\textbf{Lecturer.} Here is the problem. It concerns a model of the dipole-allowed singlet valence states of N$_2$ in coupled cluster theory with single and double excitations (CCSD).

\textbf{Problem.} The reference is a closed shell of symmetry $\Sigma_g^+$. For light polarised along the molecular axis $z$, the model keeps one singly excited configuration $s$ ($\pi_u\to\pi_g$, coupled to ${}^1\Sigma_u^+$) and one doubly excited configuration $d$ of the same symmetry. For polarisation along $x$ it keeps a pair $s',d'$ of symmetry ${}^1\Pi_u$, with $s'$ of type $\sigma_u\to\pi_g$. All data below are assumed parameters, so the results belong to the model and not to the real molecule. The CCSD energy is $E=-2970\ \mathrm{eV}$. The elements $G_{\mu\nu}=\langle\mu|\bar H|\nu\rangle$ of the similarity-transformed Hamiltonian are, in eV:

\begin{center}
\begin{tabular}{lcccc}
Block & $G_{ss}$ & $G_{sd}$ & $G_{ds}$ & $G_{dd}$ \\ \hline
${}^1\Sigma_u^+$ & $-2955$ & $2$ & $3$ & $-2945$ \\
${}^1\Pi_u$ & $-2956$ & $1.5$ & $2$ & $-2944$
\end{tabular}
\end{center}

For the operator $z$ (the sum of electron coordinates), the response vectors, defined in the solution, have the assumed components $\xi_s=0.6$ \AA, $\xi_d=0.05$ \AA, $\eta_s=0.55$ \AA\ and $\eta_d=0.1$ \AA. The symmetric matrix $F$ has $F_{ss}=-0.5$ eV, $F_{sd}=0.3$ eV and $F_{dd}=0.1$ eV. For $x$, assume a nonzero residue at the lower root.

(a) Find the lowest positive pole of the linear response function for each polarisation. (b) Find the residue at the $z$ pole. (c) Suppose the ${}^1\Sigma_u^+$ elements had been formed with unconverged amplitudes, leaving a residual of 0.1 eV for a totally symmetric single excitation $\lambda$, where $|d\rangle=\tau_s\tau_\lambda|\mathrm{HF}\rangle$. How far apart would the lower eigenvalues of the response and equation-of-motion (EOM) matrices be?

\textbf{Student.} For (a) I would diagonalise $G$ and subtract $E$. But that is the EOM recipe. You asked about a response function, which comes from a time-dependent equation. Why should the two agree?

\textbf{Lecturer.} Let us derive it. Write $|\nu\rangle=\tau_\nu|\mathrm{HF}\rangle$, with bras chosen so that $\langle\mu|\nu\rangle=\delta_{\mu\nu}$. The manifold contains all single and double excitations, and the $\tau_\nu$ commute. The orbitals stay fixed at their field-free form. With $T=\sum_\nu t_\nu\tau_\nu$ and $\bar H=e^{-T}He^{T}$, the ground state obeys
\begin{equation}
E=\langle\mathrm{HF}|\bar H|\mathrm{HF}\rangle,\qquad
\Omega_\mu\equiv\langle\mu|\bar H|\mathrm{HF}\rangle=0 .
\label{eq:ground}
\end{equation}
Now add a perturbation $V(t)=f\,Y e^{-i\omega t}$ of small strength $f$. Insert $e^{-i\phi(t)}e^{T(t)}|\mathrm{HF}\rangle$ into the Schr\"odinger equation and project with $\langle\mu|e^{-T}$. The phase drops out because $\langle\mu|\mathrm{HF}\rangle=0$:
\begin{equation}
i\hbar\,\dot t_\mu=\langle\mu|e^{-T}(H+V)e^{T}|\mathrm{HF}\rangle .
\label{eq:td}
\end{equation}

\textbf{Student.} Then I linearise. The amplitudes change by $f\,t^Y(\omega)e^{-i\omega t}$, and differentiating $\bar H$ with respect to $t_\nu$ gives a commutator. So
\begin{equation}
(A-\hbar\omega)\,t^Y(\omega)=-\xi^Y,\qquad
A_{\mu\nu}=\langle\mu|[\bar H,\tau_\nu]|\mathrm{HF}\rangle,
\label{eq:first}
\end{equation}
with $\xi^Y_\mu=\langle\mu|e^{-T}Ye^{T}|\mathrm{HF}\rangle$. But $A$ holds a commutator and $G$ does not. They are different matrices.

\textbf{Lecturer.} Expand the commutator. Its first term is $G_{\mu\nu}$. What does the second contain?

\textbf{Student.} It is $\langle\mu|\tau_\nu\bar H|\mathrm{HF}\rangle$. The vector $\bar H|\mathrm{HF}\rangle$ has a reference part $E|\mathrm{HF}\rangle$ and a part $\sum_\lambda\Omega_\lambda|\lambda\rangle$ in the manifold. It also has triples and higher, which CCSD does not set to zero. Those should spoil the argument.

\textbf{Lecturer.} Follow the excitation rank. The operator $\tau_\nu$ raises it by at least one, so a triple becomes at least a quadruple. The bra $\langle\mu|$ has rank one or two, and the overlap vanishes. What remains is
\begin{equation}
A_{\mu\nu}=G_{\mu\nu}-E\,\delta_{\mu\nu}
-\sum_\lambda\langle\mu|\tau_\nu|\lambda\rangle\,\Omega_\lambda .
\label{eq:A}
\end{equation}
By \eqref{eq:ground} the last sum is zero at convergence, and $A=G-E$.

\textbf{Student.} EOM also includes the reference determinant in its ansatz. Does that change the eigenvalues?

\textbf{Lecturer.} In the basis of the reference and the manifold, the first column of $\bar H$ is $(E,0)$, again by \eqref{eq:ground}. The matrix is block triangular:
\begin{equation}
\bar H\;\to\;\begin{pmatrix}E & \langle\mathrm{HF}|\bar H|\nu\rangle\\ 0 & G\end{pmatrix}.
\label{eq:eom}
\end{equation}
Its eigenvalues are $E$ and those of $G$. The EOM excitation energies are therefore the eigenvalues $\hbar\omega_k$ of $A$.

\textbf{Student.} Fine, but \eqref{eq:first} is singular at $+\omega_k$. A response function should also have poles at $-\omega_k$. Where do they come from?

\textbf{Lecturer.} From the bra. The bra and ket are not adjoints of each other here, so the bra needs parameters of its own. Let $\langle\Lambda|=\langle\mathrm{HF}|+\sum_\mu\lambda_\mu\langle\mu|$ and define
\begin{equation}
\mathcal H(t,\lambda)=\langle\Lambda|e^{-T}(H+V)e^{T}|\mathrm{HF}\rangle .
\label{eq:lag}
\end{equation}
Make the time integral of $\mathcal H-i\hbar\sum_\mu\lambda_\mu\dot t_\mu$ stationary, with the end points fixed. Variation of $\lambda$ returns \eqref{eq:td}. Variation of $t$ gives
\begin{equation}
-i\hbar\,\dot\lambda_\mu=\frac{\partial\mathcal H}{\partial t_\mu}.
\label{eq:bra}
\end{equation}
Without the field, $\partial\mathcal H/\partial t_\mu=0$ fixes the ground-state $\lambda$.

\textbf{Student.} Linearising \eqref{eq:bra}, I need second derivatives of $\mathcal H$. The mixed one is $A$ again. The one in $t$ alone I call $F$:
\begin{equation}
\lambda^Y(\omega)\,(A+\hbar\omega)=-\left[\eta^Y+F\,t^Y(\omega)\right],
\label{eq:lam}
\end{equation}
\begin{equation}
F_{\mu\nu}=\langle\Lambda|[[\bar H,\tau_\mu],\tau_\nu]|\mathrm{HF}\rangle,\qquad
\eta^Y_\nu=\langle\Lambda|[e^{-T}Ye^{T},\tau_\nu]|\mathrm{HF}\rangle .
\label{eq:F}
\end{equation}
The sign in front of $\hbar\omega$ has flipped.

\textbf{Lecturer.} That is the source of the negative poles. The expectation value of $X$ is $\langle\Lambda|e^{-T}Xe^{T}|\mathrm{HF}\rangle$. Its first-order change per unit $f$ is $\eta^Xt^Y(\omega)+\lambda^Y(\omega)\xi^X$. Since $t^X(-\omega)=-(A+\hbar\omega)^{-1}\xi^X$, this becomes
\begin{equation}
\langle\langle X;Y\rangle\rangle_\omega=\eta^Xt^Y(\omega)+\eta^Yt^X(-\omega)
+t^X(-\omega)^{\mathsf T}F\,t^Y(\omega).
\label{eq:R}
\end{equation}

\textbf{Student.} The last term multiplies two singular vectors. Does it make double poles?

\textbf{Lecturer.} Take $A$ diagonalisable with distinct positive eigenvalues. Then $t^Y(\omega)$ is singular at the points $+\omega_k$ and $t^X(-\omega)$ at the points $-\omega_k$. These sets do not meet, so each pole is simple. Every pole lies at plus or minus an EOM excitation energy, and an eigenvalue appears as a pole if its residue is nonzero.

\textbf{Student.} And symmetry selects the blocks: $z$ transforms as $\Sigma_u^+$ and $x$ as a component of $\Pi_u$, so each reaches its own block from a $\Sigma_g^+$ state. Now the numbers. For ${}^1\Sigma_u^+$,
\begin{equation}
A_{ss}=15\ \mathrm{eV},\qquad A_{dd}=25\ \mathrm{eV},
\label{eq:diag}
\end{equation}
while the off-diagonal elements are those of $G$. The two roots are
\begin{equation}
\hbar\omega_{1,2}=\frac{A_{ss}+A_{dd}}{2}\mp
\sqrt{\frac{(A_{ss}-A_{dd})^2}{4}+A_{sd}A_{ds}} ,
\label{eq:roots}
\end{equation}
which gives $\hbar\omega_1=14.43$ eV and $\hbar\omega_2=25.57$ eV. The same formula for ${}^1\Pi_u$ gives a lower root of 13.76 eV. That settles (a). For (b), must I find left and right eigenvectors, since $A$ is not symmetric?

\textbf{Lecturer.} You can avoid them. For a two-by-two matrix, the projector on the first eigenvector is
\begin{equation}
P_1=\frac{A-\hbar\omega_2}{\hbar\omega_1-\hbar\omega_2},
\label{eq:proj}
\end{equation}
because it annihilates the second right eigenvector and leaves the first unchanged. Near the pole, \eqref{eq:first} gives $t^z(\omega)\approx P_1\xi/(\hbar\omega-\hbar\omega_1)$. Put this into \eqref{eq:R} with $X=Y=z$. In the variable $\hbar\omega$ the residue is
\begin{equation}
S_1=\left[\eta+F\,t^z(-\omega_1)\right]^{\mathsf T}P_1\xi ,
\label{eq:S}
\end{equation}
where $\eta$ is written as a column.

\textbf{Student.} Let me check units. $P_1$ has none, so $P_1\xi$ is in \AA. The vector $t^z$ is in \AA/eV and $F$ in eV, so the bracket is in \AA\ too. The residue is in \AA$^2$. First,
\begin{equation}
P_1\xi=\begin{pmatrix}0.560\\ -0.159\end{pmatrix}\text{\AA}.
\label{eq:pxi}
\end{equation}
Next I solve $(A+\hbar\omega_1)\,t^z(-\omega_1)=-\xi$. With $D=(A_{ss}+\hbar\omega_1)(A_{dd}+\hbar\omega_1)-A_{sd}A_{ds}$,
\begin{equation}
t^z_s=-\frac{(A_{dd}+\hbar\omega_1)\xi_s-A_{sd}\xi_d}{D},\qquad
t^z_d=-\frac{(A_{ss}+\hbar\omega_1)\xi_d-A_{ds}\xi_s}{D}.
\label{eq:tm}
\end{equation}
Here $D=1155\ \mathrm{eV}^2$, so $t^z_s=-20.4$ and $t^z_d=0.284$, both in units of $10^{-3}$ \AA/eV. The bracket in \eqref{eq:S} has components 0.560 \AA\ and 0.0939 \AA. Therefore
\begin{equation}
S_1=0.299\ \text{\AA}^2 .
\label{eq:Snum}
\end{equation}

\textbf{Lecturer.} It is nonzero, so the lower ${}^1\Sigma_u^+$ root is a genuine pole. What happens at $-\omega_1$?

\textbf{Student.} For $X=Y$, swapping $\omega$ and $-\omega$ in \eqref{eq:R} exchanges the first two terms and transposes the third. Since $F$ is symmetric, the function is even in $\omega$. The residue at $-\hbar\omega_1$ is then $-S_1$.

\textbf{Lecturer.} Correct. Now (c), where your first objection has some force.

\textbf{Student.} The sum in \eqref{eq:A} survives. It needs $\tau_\nu|\lambda\rangle$ to overlap with $\langle\mu|$. With $\lambda$ a single excitation, rank allows $\nu=s$ and $\mu=d$ alone, and $\langle d|\tau_s|\lambda\rangle=1$. One element changes:
\begin{equation}
A_{ds}=G_{ds}-\Omega_\lambda=2.90\ \mathrm{eV}.
\label{eq:shift}
\end{equation}
Formula \eqref{eq:roots} then gives 14.450 eV for the response matrix, while $G-E$ still gives 14.432 eV. The response eigenvalue is higher by 18.0 meV.

The residual $\Omega_\lambda$ runs along the horizontal axis of the plot, which shows the lower ${}^1\Sigma_u^+$ eigenvalues of the response matrix $A$ and of $G-E$, with $E$ and all elements of $G$ held at their given values. The response eigenvalue rises with $\Omega_\lambda$ and crosses the constant EOM value at $\Omega_\lambda=0$.

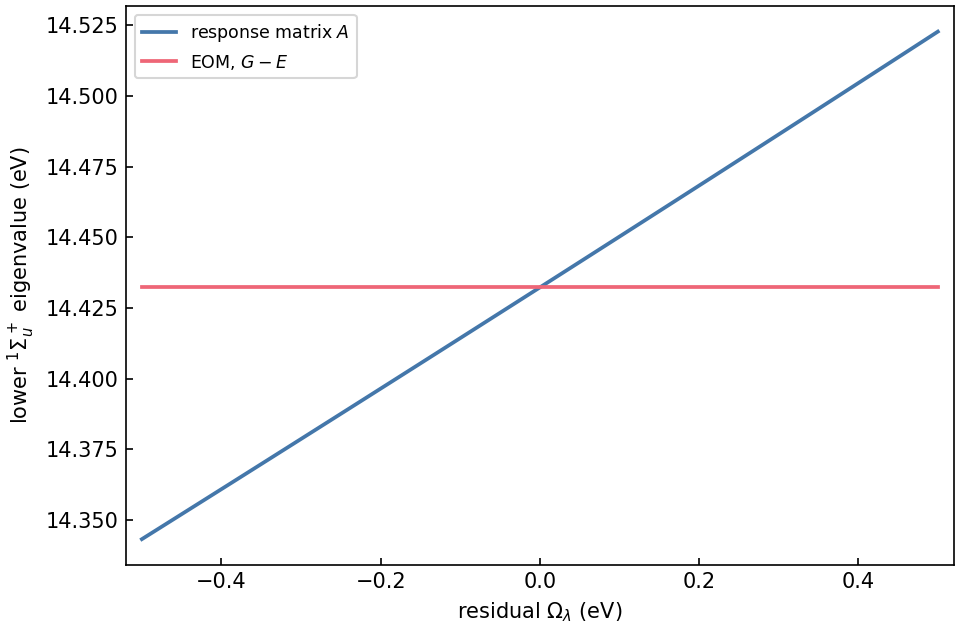

\textbf{Lecturer.} So the agreement rests on solving the ground-state equations. Collect the answers.

\textbf{Student.} (a) The lowest positive poles are at 14.43 eV for $z$ and 13.76 eV for $x$, with partners at the negative energies. (b) The residue at the positive $z$ pole is 0.299 \AA$^2$. (c) The unconverged amplitudes separate the two lower eigenvalues by 18.0 meV, and at $\Omega_\lambda=0$ they coincide.